BLOCK LANCZOS FOR THE d LEVELS OF Ti³⁺: RESPONSE OF THE UNDERWOOD–SAAD BOUND

1. Conventions

H is a Hermitian n × n matrix. Its eigenvalues E₁ ≤ E₂ ≤ … ≤ Eₙ are counted with multiplicity, and u₁, …, uₙ are orthonormal eigenvectors. Arithmetic is taken to be free of rounding.

The start block X has p < n orthonormal columns. In m steps block Lanczos builds an orthonormal basis of the Krylov space

K = span{X, HX, …, H^(m−1)X}

and the projection of H on K. This costs at most pm products of H with a vector. The eigenvalues θ₁ ≤ θ₂ ≤ … of the projection are the Ritz values. They are independent of the basis chosen in K.

By the Courant–Fischer theorem, θᵢ is the minimum, over i-dimensional subspaces of K, of the largest Rayleigh quotient in the subspace. Eᵢ is the same minimum over the whole space. Hence the Ritz error ηᵢ = θᵢ − Eᵢ is non-negative.

Let U have the columns u₁, …, u_p. The largest angle Φ between the start block and these eigenvectors is defined by cos Φ = smallest singular value of U†X.

T_k is the Chebyshev polynomial of degree k. On [−1, 1], |T_k| ≤ 1. For arguments above 1 it increases, with T_k(cosh κ) = cosh kκ.

2. The bound

Premises: Φ < π/2 and Eₙ > E_(p+1). Then for i = 1, …, p

0 ≤ ηᵢ ≤ Bᵢ = (Eₙ − Eᵢ) [tan Φ / T_(m−1)(1 + 2g)]²,   (1)

g = (E_(p+1) − Eᵢ)/(Eₙ − E_(p+1)).

This is the Underwood–Saad bound. For i = 1 it bounds the error of the lowest level, and the gap in g is E_(p+1) − E₁.

Proof.

Step 1. Split a vector v of the start space as v = v∥ + v⊥, with v∥ in the span of U and v⊥ orthogonal to it. By the definition of Φ, ‖v∥‖ ≥ ‖v‖ cos Φ, so ‖v⊥‖ ≤ ‖v∥‖ tan Φ. Since cos Φ > 0, the map v → v∥ is one-to-one onto the span of U.

Step 2. The start vectors with v∥ in span{u₁, …, uᵢ} therefore form a space of dimension i. They have no component on u_(i+1), …, u_p.

Step 3. Define the filter

q(E) = T_(m−1)(ξ(E)),  ξ(E) = 1 + 2(E_(p+1) − E)/(Eₙ − E_(p+1)).

Its degree is m − 1, so w = q(H)v lies in K. For E_(p+1) ≤ E ≤ Eₙ, |q| ≤ 1. For E ≤ Eᵢ, q ≥ T_(m−1)(1 + 2g) ≥ 1.

Step 4. Take v ≠ 0 from the space of Step 2. Then

‖w‖² ≥ T_(m−1)(1 + 2g)² ‖v∥‖² > 0,

⟨w|H − Eᵢ|w⟩ ≤ (Eₙ − Eᵢ) ‖v⊥‖².

The second line holds because the components on u₁, …, uᵢ contribute terms ≤ 0.

Step 5. The vectors w fill an i-dimensional subspace of K. Dividing the two lines of Step 4 shows that no Rayleigh quotient in it exceeds Eᵢ + Bᵢ. Courant–Fischer gives (1).

Multiplicity. A level below E_(p+1) has g > 0, so its bound tends to zero as m grows. Each copy of it receives its own Ritz value. Multiplicities up to p are thus resolved among these levels.

Conversely, let the lowest level have multiplicity μ with p < μ < n, and let Q project on its eigenspace. Since QH^kX = E₁^k QX, the space QK has dimension at most p. Every (p + 1)-dimensional subspace of K then contains a nonzero vector with Qw = 0, whose Rayleigh quotient is at least E_(μ+1). So, whenever dim K > p,

θ_(p+1) ≥ E_(μ+1).   (2)

3. Response rules

For one level Eᵢ define the gap γ = E_(p+1) − Eᵢ and the width L = Eₙ − Eᵢ. Then g = γ/(L − γ). Setting cosh κ = 1 + 2g gives

B = L tan²Φ / cosh²[(m − 1)κ],
κ = 2 artanh √(γ/L) = 2√(γ/L) [1 + γ/(3L) + …].   (3)

For exp[−2(m − 1)κ] ≪ 1,

ln B ≈ ln(4L) + 2 ln tan Φ − 2(m − 1)κ.   (4)

The start block enters the prefactor. Gap and width enter the rate κ, at leading order as √(γ/L).

Shift the level at fixed E_(p+1) and Eₙ. Then γ and L change equally, and (3) gives dκ/dEᵢ = −1/√(γL). With (4),

σ = d ln B/dEᵢ ≈ 2(m − 1)/√(γL) − 1/L.   (5)

For γ > 0 and a tolerance τ < L tan²Φ, the smallest number of steps with B ≤ τ is

m* = 1 + ⌈arcosh(tan Φ √(L/τ)) / κ⌉,   (6)

where ⌈ ⌉ rounds up. So pm* products guarantee η ≤ τ.

4. The model

Take a Ti³⁺ centre in an oxide memory layer, modelled as one d electron inside an octahedron of six negative point charges. The charges lie on the x, y and z axes at distance R. Spin is omitted. All results below belong to this model.

In the multipole expansion of the potential energy, ranks 1 to 3 vanish by symmetry, and ranks above 4 have no matrix elements within a d shell. Rank 4 is proportional to

R⁻⁵ (x⁴ + y⁴ + z⁴ − 3r⁴/5),

with a positive coefficient. The angular average of (x⁴ + y⁴ + z⁴)/r⁴ is 11/21 for xy, yz and zx (t₂g). It is 5/7 for x² − y² and z² (e_g). Subtracting 3/5 leaves shifts in the ratio −2 : 3. To first order, with the d barycentre as zero,

E_t = −2Δ/5 (threefold),  E_e = 3Δ/5 (twofold).

At fixed radial function, Δ ∝ R⁻⁵. Assume Δ = 2 eV.

The rest of the basis is represented by upper levels. Each d orbital f has N + 1 partner states |k, f⟩, eigenstates of H at

ε_k = (W + G)/2 − h cos(πk/N),  h = (W − G)/2,  k = 0, …, N.

They run from G to W. Assume G = 8 eV, W = 50 eV and N = 200, so that n = 5(N + 2) = 1010. An orbital and its partners form a channel, and H does not couple different channels.

The start vector made from a normalised d orbital f is

v(f) = cos β |f⟩ + sin β Σ_k √ω_k |k, f⟩.

Here ω_k = 1/N, halved for k = 0 and k = N, and v(f) is linear in f. Assume β = 45°.

The start orbitals refer to axes x′, y′, z, turned about z against the octahedron by an assumed angle α = 15°. With x′ = x cos α + y sin α and y′ = −x sin α + y cos α,

|x′y′⟩ = cos 2α |xy⟩ − sin 2α |x² − y²⟩.

The pair y′z, zx′ spans the same space as yz, zx.

5. Question

The reference run starts from all five turned orbitals (p = 5) and takes m = 10 steps. The tolerance is τ = 10⁻⁶ eV. Predict the sign and size of the response to each separate change, then calculate it.

(a) The basis is enlarged, so that W rises to 100 eV.
(b) The octahedron is compressed: R falls by 5%.
(c) The start is poorer: β rises to 60°.
(d) The block is cut to x′y′, y′z, zx′ (p = 3).
(e) The block is cut to x′y′, y′z (p = 2).
(f) A tetragonal field lowers xy by an assumed δ = 0.05 eV, with the other levels fixed. Compare the response of the reference run with that of a single-vector run.

6. Ritz values and the reference run

For p = 5 the start space is spanned by the five v(f) of the unturned orbitals, whatever α is. Thus Φ = β, E_(p+1) = G and Eₙ = W.

In each run considered, the start space has a basis whose vectors occupy disjoint sets of channels. The projected problem then splits into single-vector problems of size m.

For one start vector, let f have weights ρ_l on d levels of energy E_l. Use the basis T_a(ξ(H))v(f), a = 0, …, m − 1, with

ξ(E) = (W + G − 2E)/(W − G).

On the upper levels T_a(ξ(ε_k)) = cos(aπk/N). The sum Σ_k ω_k cos(jπk/N) is 1 for j = 0 and vanishes for 0 < j < 2N. Write ξ_l = ξ(E_l), and let ξ₀ = ξ(E₀) for a chosen energy origin E₀. For m ≤ N the overlap matrix and the matrix of (H − E₀)/h are

S_ab = cos²β Σ_l ρ_l T_a(ξ_l) T_b(ξ_l) + sin²β D_ab,

A_ab = cos²β Σ_l ρ_l (ξ₀ − ξ_l) T_a(ξ_l) T_b(ξ_l) + sin²β (ξ₀ D_ab − J_ab).

Here D = diag(1, 1/2, …, 1/2). The matrix J has J₀₁ = J₁₀ = 1/2, the other entries next to the diagonal equal to 1/4, and zeros elsewhere. The Ritz values are

θ = E₀ + hλ,  det(A − λS) = 0.   (7)

For p = 5 each problem has one d level of weight 1. Equations (3), (5), (6) and (7) give the reference values, labelled t and e below.

quantity | t₂g | e_g
γ (eV) | 8.80 | 6.80
L (eV) | 50.8 | 48.8
κ | 0.886 | 0.784
σ (1/eV) | 0.832 | 0.968
B (eV) | 2.40 × 10⁻⁵ | 1.44 × 10⁻⁴
η (eV) | 3.44 × 10⁻⁶ | 1.68 × 10⁻⁵
m* | 12 | 14

The e_g pair lies closer to the upper levels. It has the smaller rate and the larger error.

Below, a "factor" is the value after the change divided by the reference value.

7. Change (a): larger basis

Reasoning. The gap is fixed and L grows by a factor Λ. The prefactor in (3) rises and κ falls, so B rises for both levels. At leading order κ becomes κ/√Λ. By (4) the factor in B is about

Λ exp[2(m − 1)κ(1 − 1/√Λ)].

By (6), m* − 1 should grow by roughly √Λ, which is 1.41 for t₂g.

Calculation.

level | estimate | factor in B | factor in η
t₂g | 203 | 291 | 148
e_g | 135 | 173 | 83.9

For each level the estimate lies within a factor of 2 of both calculated factors. For t₂g, m* goes from 12 to 18. At leading order the rate κ falls as 1/√L, so m* − 1 at fixed τ grows roughly as √L.

8. Change (b): compression

Reasoning. Hold the barycentre and the upper levels fixed. From Δ ∝ R⁻⁵ the splitting rises to 2.58 eV. The t₂g level moves down by 0.234 eV, away from G. The e_g level moves up by 0.351 eV, towards G.

Both slopes σ are positive, so the responses have opposite signs: the t₂g bound falls and the e_g bound rises. A level shift dE gives a factor of about exp(σ dE). The e_g level has the larger shift and the larger slope, so its ln B changes more.

Calculation.

level | estimate | factor in B | factor in η
t₂g | 0.823 | 0.824 | 0.841
e_g | 1.40 | 1.41 | 1.35

The Ritz errors follow the predicted signs, and the estimates agree with both calculated factors to better than one part in ten. With all five d levels in the block, Δ acts on (1) through the distances of each level from G and W.

9. Change (c): poorer start

Reasoning. The spectrum is unchanged, and so is κ. Both bounds are multiplied by the ratio of the values of tan²β, which is 3. By (4), the loss is recovered after ln(factor)/(2κ) further steps. For t₂g this is 0.62, less than one step.

Calculation. The factors in η are 3.00 for t₂g and 3.00 for e_g. Both agree with the factor in B to better than one part in a thousand. For t₂g, m* goes from 12 to 13.

10. Change (d): block of three

Reasoning. The first level outside the block is now E₄ = E_e. The t₂g gap drops from γ_t to Δ, so at leading order the rate drops to κ_t √(Δ/γ_t).

The angle grows as well. The singular values of U†X are cos β, cos β and cos β cos 2α. Hence cos Φ = cos β cos 2α and tan²Φ = 1.67.

Both effects raise B. By (4) the factor is about

(tan²Φ/tan²β) exp[2(m − 1)κ_t(1 − √(Δ/γ_t))] = 7030.

Each step is cheaper, but more steps are needed. Ignoring the change of the arcosh in (6), the guaranteed cost pm* changes by about (3/5)√(γ_t/Δ) = 1.26. On this estimate the smaller block costs more when γ_t/Δ > 25/9, as it is here.

Calculation. The rate is κ = 0.402 and the bound is B = 0.243 eV, a factor of 1.01 × 10⁴. The step count is m* = 26. The guaranteed cost rises from 60 to 78 products.

The yz and zx problems are unchanged, so θ₁ and θ₂ keep the reference error. The x′y′ problem has weight cos²2α on E_t and sin²2α on E_e. Equation (7) gives η₃ = 0.00153 eV, a factor of 444.

The sign is as predicted, but the factor in B exceeds that in η₃ more than tenfold. The filter of Step 3 is kept small on the whole interval from E_e to W, although no level lies between E_e and G.

A second filter uses this empty interval. Apply (E_e − H) T_(m−2)(ξ(H)), with ξ from Section 6, to v(x′y′). The first factor removes the e_g component. It multiplies the t₂g component by Δ and each upper component by at most W − E_e in magnitude. The argument of Step 4 gives

η₃ ≤ L_t (tan β/cos 2α)² [(W − E_e)/Δ]² / cosh²[(m − 2)κ_t].   (8)

The right side is 0.112 eV, below B. It decays with the reference rate κ_t. So in this model the e_g level left outside the block costs one step and a constant factor in the error bound, whereas (1) charges a lower rate for it.

The split into prefactor and rate in (4) is seen when the t₂g bounds are plotted against m, at Δ = 2 eV and G = 8 eV. The poorer start (c) only shifts the reference curve upwards, whereas the larger basis (a) and the block of three (d) flatten it, so that (1) meets the tolerance τ at m* = 13, 18 and 26 respectively instead of 12. The bound (8) for the same block of three starts higher, but falls parallel to the reference curve at large m and so passes below (1).

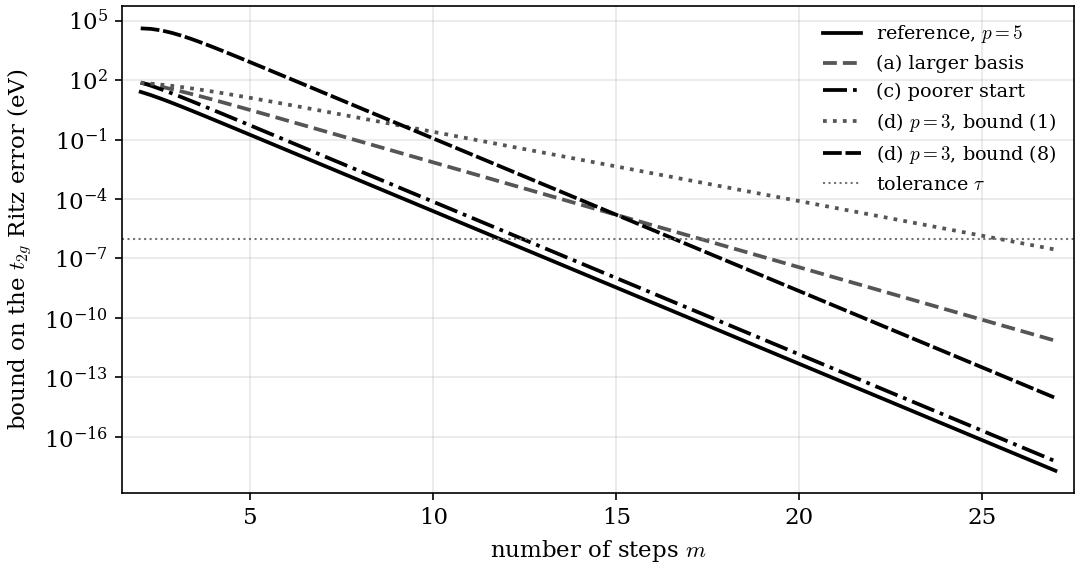

11. Change (e): block of two

Reasoning. Now E_(p+1) = E₃ = E₁, so g = 0 and the bound (1) no longer falls with m. The multiplicity μ = 3 exceeds p. By (2), θ₃ ≥ E₄ = E_e. The third t₂g copy is lost, and η₃ jumps to at least Δ at every m for which θ₃ exists.

Calculation. The y′z problem supplies θ₁, with the reference error. The lowest root of the x′y′ problem supplies θ₂, with error 0.00153 eV. Its second root supplies θ₃, with

θ₃ − E_t = 2.02 eV,

against Δ = 2 eV. The Ritz spectrum shows two values near E_t and the next near E_e, although the lowest level of H is a triplet.

12. Change (f): tetragonal splitting

Reasoning for p = 5. The lowest level is now E₁ = E_t − δ. Its neighbours yz and zx lie inside the block and are removed in Step 2 of the proof. The small spacing δ is therefore not the gap in (1). By (5), B₁ falls slightly, by the factor exp(−σ_t δ) = 0.959.

Calculation for p = 5. The factor in B₁ is 0.959 and the factor in η₁ is 0.963. The guaranteed cost is 60 products.

Reasoning for p = 1. Start from f = (xy + yz + zx)/√3. At δ = 0 this is a t₂g eigenvector of the d shell, so (7) gives the reference error η_t.

With the splitting, the gap in (1) is γ = δ, and cos Φ = cos β/√3. The rate is about 2√(δ/L) = 0.0627, less than a tenth of κ_t.

To estimate the error itself, take the filter that suppresses the upper levels. Its values at E₁ + δ and at E₁ have a ratio of about

exp[−(m − 1)δ/√(γ_t L_t)] = 0.979.

It hardly separates the two energies, so the filtered vector keeps nearly the starting weights: 1/3 on E₁ and 2/3 on E₁ + δ. The prediction is a rise of the error to about 2δ/3 = 0.0333 eV.

Calculation for p = 1. Equation (7) gives η₁ = 0.0328 eV, which differs from the prediction by 1.5%. This error is a factor of 9540 over the unsplit case. The bound is B₁ = 188 eV, which exceeds L and so gives no information at this m. Equation (6) asks for 167 products, more than the block of five needs for the same guarantee.

The same splitting thus lowers the error of the lowest level when the block holds the whole d shell, and raises it more than a thousandfold when the block is this single vector.